# Two-colour routing by a binary phase grating: the no-reflection assumption

A half-duty binary phase grating sends one colour into its zeroth order and another into its odd orders when its phase step is an even multiple of $\pi$ at the first colour and an odd multiple at the second. This result treats the patterned layer as a pure phase mask, so the layer must neither absorb nor reflect. Once reflection at the two faces of the posts is included, the wanted signal falls in first order in the reflectance of one face. For a tuned phase step, light reaches the wrong pixel in second order.

## Model and conventions

The layer has thickness $h$ and period $\Lambda$ along $x$. The posts are represented by a uniform stripe of refractive index $n_H$ that fills half of each period. The other half has index $n_L<n_H$, and the same low-index medium lies above and below the layer. Both indices are taken to be independent of wavelength.

A plane wave of unit amplitude and vacuum wavelength $\lambda$ arrives at normal incidence. The time dependence is $e^{-i\omega t}$, so propagation adds a positive phase. We use four premises.

1. **Scalar, paraxial field.** The period is large compared with the wavelength. Order $q$ carries the fraction $\eta_q=|c_q|^2$ of the incident power, where $c_q$ is the Fourier coefficient of the field at the exit plane.
2. **Independent columns.** Each half-period transmits like a laterally infinite layer of its own index. No light crosses between columns inside the layer.
3. **No absorption.** Both indices are real.
4. **No reflection.** Light crosses the high-index column once and leaves with unit amplitude.

Premises 1 to 3 hold throughout this page. Premise 4 is the one we drop.

Order $q$ leaves at an angle $\theta_q$ given by $\sin\theta_q=q\lambda/(n_L\Lambda)$. An ideal lens behind the grating focuses each order to its own spot. Pixel A collects the zeroth order, a pair of pixels B collects the orders $\pm1$ of either colour, and higher orders count as lost. The collected fractions of the incident power are $P_A=\eta_0$ and $P_B=\eta_{+1}+\eta_{-1}$.

## Where the assumption enters

Let $\tau$ be the complex transmission of the high-index column divided by that of the low-index column. The low-index column has no interfaces, so its transmission is a phase factor common to all orders, which we remove. By premise 2 the exit field is then $t(x)=\tau$ for $0<x<\Lambda/2$ and $t(x)=1$ in the rest of the period. Its Fourier coefficients are

$$c_q=\frac1\Lambda\int_0^\Lambda t(x)\,e^{-2\pi iqx/\Lambda}\,dx .$$

Integrating over the two halves gives

$$c_0=\frac{1+\tau}{2},\qquad c_q=\frac{\tau-1}{i\pi q}\quad(q\text{ odd}),\tag{1}$$

and the other even orders vanish. The pixels therefore receive

$$P_A=\frac{|1+\tau|^2}{4},\qquad P_B=\frac{2\,|1-\tau|^2}{\pi^2}.\tag{2}$$

The sum of $1/q^2$ over all positive and negative odd $q$ is $\pi^2/4$, so the total transmitted power is

$$\sum_q\eta_q=\frac{|1+\tau|^2+|1-\tau|^2}{4}=\frac{1+|\tau|^2}{2}.\tag{3}$$

Equations (1) to (3) hold for any $\tau$. Premise 4 enters at the next step, where it fixes

$$\tau=e^{i\phi},\qquad \phi=\frac{2\pi(n_H-n_L)h}{\lambda}.\tag{4}$$

Inserting this in (1) gives the phase-mask efficiencies

$$\eta_0=\cos^2\frac\phi2,\qquad \eta_{+1}=\eta_{-1}=\frac{4}{\pi^2}\sin^2\frac\phi2 .\tag{5}$$

Let $m$ and $j$ be integers. A colour with $\phi=2\pi m$, the *even colour*, has $P_A=1$ and $P_B=0$. A colour with $\phi=(2j+1)\pi$, the *odd colour*, has $P_A=0$ and $P_B=8/\pi^2$, with the remainder in higher odd orders. We call such steps *tuned*. For each colour, the power in the intended pixel is the *signal* and the power in the other pixel is the *leak*.

By (2), a vanishing leak requires $\tau=+1$ for the even colour and $\tau=-1$ for the odd one. Premise 4 thus does two jobs: it makes the amplitudes from the two columns equal, and it makes their phase difference equal to the single-pass value $\phi$.

## Dropping the assumption

At normal incidence, the Fresnel amplitude for reflection back into the high-index column and the corresponding power reflectance are

$$r=\frac{n_H-n_L}{n_H+n_L},\qquad \rho=r^2 .$$

The index difference that produces the phase step therefore also produces a reflection. The transmission amplitude is $1-r$ on entering the column and $1+r$ on leaving it, with product $1-\rho$.

One pass through the column adds the phase $\delta=2\pi n_Hh/\lambda$. Each further round trip multiplies the amplitude by $\rho e^{2i\delta}$. Summing all passes as a geometric series, and dividing by the transmission of the low-index column, gives the Airy formula

$$\tau=e^{i\phi}g,\qquad g=(1-\rho)\sum_{k=0}^\infty\left(\rho e^{2i\delta}\right)^k=\frac{1-\rho}{1-\rho e^{2i\delta}} .\tag{6}$$

Write $g=ae^{i\psi}$ with $a>0$. The squared modulus of the denominator is $D=(1-\rho)^2+4\rho\sin^2\delta$, and so

$$a^2=1-R,\qquad R=\frac{4\rho\sin^2\delta}{D},\qquad \psi=\arctan\frac{\rho\sin2\delta}{1-\rho\cos2\delta}.\tag{7}$$

Since nothing is absorbed, $R$ is the reflectance of the high-index column. That column covers half the area, so the grating reflects $R/2$. This agrees with (3), which gives a transmitted power of $1-R/2$.

With $\tau=ae^{i(\phi+\psi)}$, equation (2) becomes

$$P_A=\frac{(1-a)^2}{4}+a\cos^2\frac{\phi+\psi}{2},\qquad P_B=\frac{8}{\pi^2}\left[\frac{(1-a)^2}{4}+a\sin^2\frac{\phi+\psi}{2}\right].\tag{8}$$

These expressions contain all orders in $\rho$, and they separate the two jobs of premise 4. The extra phase $\psi$ shifts the step. The amplitude imbalance $1-a$ adds a term that is independent of the phase, so at a given $a$ it sets a floor under the leak.

## The first correction

Expanding (6) gives $g=1-\rho\,(1-e^{2i\delta})+O(\rho^2)$. Its real and imaginary parts yield

$$a=1-2\rho\sin^2\delta+O(\rho^2),\qquad \psi=\rho\sin2\delta+O(\rho^2).$$

The floor in (8) is then of second order. To first order in $\rho$,

$$P_A\simeq\left(1-2\rho\sin^2\delta\right)\cos^2\frac\phi2-\frac\rho2\sin\phi\,\sin2\delta,\tag{9}$$

$$P_B\simeq\frac{8}{\pi^2}\left[\left(1-2\rho\sin^2\delta\right)\sin^2\frac\phi2+\frac\rho2\sin\phi\,\sin2\delta\right].\tag{10}$$

The common factor removes the reflected power, which is $R/2\simeq2\rho\sin^2\delta$. The term in $\sin\phi$ moves power between the zeroth order and the odd orders. At a tuned step $\sin\phi=0$, so the signal falls by the fraction $2\rho\sin^2\delta$ and the leak has no first-order term.

### The leak at a tuned step

At a tuned step $\tau=\pm g$, and the leak follows in closed form. From (6), $1-g=\rho(1-e^{2i\delta})/(1-\rho e^{2i\delta})$. Taking the squared modulus, and using $|1+g|^2+|1-g|^2=2+2a^2$, we find

$$|1-g|^2=\rho R,\qquad |1+g|^2=4-2R-\rho R .$$

By (2), the signal of either colour is its phase-mask value multiplied by

$$S=1-\frac R2-\frac{\rho R}{4},\tag{11}$$

with $R$ evaluated at that colour. The leaks are

$$P_B^{\text{even}}=\frac{2\rho R}{\pi^2},\qquad P_A^{\text{odd}}=\frac{\rho R}{4}.\tag{12}$$

Because $R=4\rho\sin^2\delta+O(\rho^2)$, both leaks start at order $\rho^2$.

The reflectance $R$ increases with $\sin^2\delta$, from zero to $4\rho/(1+\rho)^2$. For any $\delta$, a tuned step therefore obeys

$$S\ge\frac{1}{(1+\rho)^2},\qquad P_A^{\text{odd}}\le\frac{\rho^2}{(1+\rho)^2},\qquad P_B^{\text{even}}\le\frac{8}{\pi^2}\,\frac{\rho^2}{(1+\rho)^2}.\tag{13}$$

### The leak at a detuned step

Let the odd colour have $\phi=(2j+1)\pi+\varepsilon$. To first order in $\varepsilon$ and $\rho$ together, $1+\tau\simeq2\rho\sin^2\delta-i(\varepsilon+\rho\sin2\delta)$. The leak to second order is then

$$P_A\simeq\frac{(\varepsilon+\rho\sin2\delta)^2}{4}+\rho^2\sin^4\delta .\tag{14}$$

The detuning and the reflection phase add before they are squared. Reflection can therefore raise or lower the leak of a detuned grating, depending on the relative sign and size of the two.

## Size of the correction at 850 and 940 nm

We model amorphous silicon posts in silica with the assumed indices $n_H$ = 3.6 and $n_L$ = 1.45. All numbers below are results of this model under premises 1 to 3. The single-face reflectance is $\rho$ = 0.181.

The two wavelengths are $\lambda_1$ = 850 nm and $\lambda_2$ = 940 nm. By (4), steps of $N\pi$ at $\lambda_1$ and $(N-1)\pi$ at $\lambda_2$ require $N=\lambda_2/(\lambda_2-\lambda_1)$, which is 10.44. We take the nearest integer, $N=10$, so that $m=5$ and $j=4$.

Tuning the step at $\lambda_1$ fixes $h=5\lambda_1/(n_H-n_L)$, or 1977 nm. The step at $\lambda_2$ is then $9\pi+\varepsilon$, with $\varepsilon$ = 0.134 rad. Equation (7) gives the following column properties.

| Wavelength | $\delta/\pi$ | $R$ | $a$ | $\psi$ (rad) |
|---|---|---|---|---|
| 850 nm | 16.744 | 0.359 | 0.801 | −0.178 |
| 940 nm | 15.141 | 0.166 | 0.913 | 0.157 |

The resulting powers, in per cent of the incident power, are:

| Quantity | Phase mask, (5) | First order, (9) and (10) | All orders, (7) and (8) |
|---|---|---|---|
| Signal $P_A$ at 850 nm | 100.0 | 81.2 | 80.4 |
| Leak $P_B$ at 850 nm | 0 | 0 | 1.32 |
| Reflected at 850 nm | 0 | 18.8 | 18.0 |
| Signal $P_B$ at 940 nm | 80.7 | 74.6 | 72.6 |
| Leak $P_A$ at 940 nm | 0.45 | 1.35 | 2.11 |
| Reflected at 940 nm | 0 | 6.7 | 8.3 |

**Signal.** Reflection costs 19.6 percentage points at 850 nm and 8.1 points at 940 nm. The first-order correction accounts for 96% and 76% of these losses, respectively.

**Leak at 850 nm.** The step is tuned, so the leak is given by (12) and is absent at first order. The amplitude floor in (8) contributes 0.81% of the incident power, which is more than half of this leak.

**Leak at 940 nm.** Here $\psi$ and $\varepsilon$ have the same sign, and the leak is 4.7 times its phase-mask value. The amplitude floor is 0.19%, so most of this leak comes from the phase error. The second-order formula (14) gives 1.99%, against 2.11% from (8).

**Bounds.** At this $\rho$, whatever the value of $\delta$, (13) guarantees that a tuned step keeps at least 71.7% of its phase-mask signal. Its leak cannot exceed 2.35% for the odd colour or 1.91% for the even colour.

## Dependence on the post index

Once the phase step is chosen, the thickness is no longer free to set $\delta$. The two phases are tied by

$$\delta=\kappa\phi,\qquad \kappa=\frac{n_H}{n_H-n_L}.\tag{15}$$

At fixed $\phi$ it follows that $\partial\delta/\partial n_H=-\phi\,n_L/(n_H-n_L)^2$. At 850 nm the magnitude of this slope is 9.85 rad per unit index. In linear approximation, an index change of 0.16 thus moves $\delta$ by $\pi/2$, the distance from a zero of $R$ to a maximum.

The next table evaluates (8) for two further assumed indices, 3.5 and 3.7, and for the choice $n_H=2n_L$. In each row $h$ is reset to give $\phi=10\pi$ at 850 nm, so all rows share the same phase-mask prediction. Powers are in per cent.

| $n_H$ | $h$ (nm) | Signal, 850 nm | Leak, 850 nm | Signal, 940 nm | Leak, 940 nm |
|---|---|---|---|---|---|
| 3.5 | 2073 | 97.3 | 0.17 | 59.0 | 2.69 |
| 3.6 | 1977 | 80.4 | 1.32 | 72.6 | 2.11 |
| 3.7 | 1889 | 70.9 | 2.05 | 74.6 | 0.18 |
| 2.9 | 2931 | 100.0 | 0 | 78.8 | 0.95 |

Between $n_H$ = 3.5 and 3.7, the larger reflection loss passes from the longer wavelength to the shorter one. At $n_H$ = 3.7 the reflection phase at 940 nm opposes the detuning, and the leak there falls below its phase-mask value.

The last row follows from asking that $R$ vanish at both colours. For steps of $10\pi$ and $9\pi$, equations (7) and (15) require both $10\kappa$ and $9\kappa$ to be integers. Their difference $\kappa$ must then be an integer too, and it exceeds 1 by its definition. The allowed index ratios are

$$\frac{n_H}{n_L}=\frac{\kappa}{\kappa-1}=2,\ \frac32,\ \frac43,\ \dots$$

The ratio 2.48 of our main example is larger than all of these, so with this pair of steps it cannot be free of reflection at both colours. For $n_H=2n_L$, the column reflects nothing at 850 nm. At 940 nm the detuning leaves $\delta=18\pi+2\varepsilon$, and the grating reflects 1.9% of the incident power, compared with 8.3% in the main example.

How much light does the grating reflect at other post indices? The plot shows the reflected fraction $R/2$ from (7) against $n_H$ at both wavelengths, with $n_L$ = 1.45 and with $h$ reset at each index to give $\phi=10\pi$ at 850 nm. Each curve oscillates between zero and the upper limit $2\rho/(1+\rho)^2$, which rises with $n_H$; their zeros nearly coincide at $n_H=2n_L$ = 2.9, whereas near $n_H$ = 3.5 a minimum at one colour lies close to a maximum at the other.

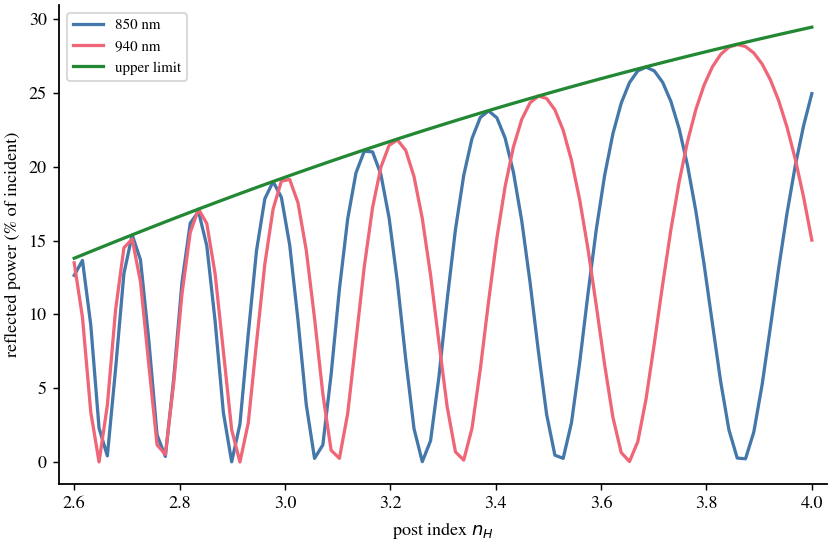

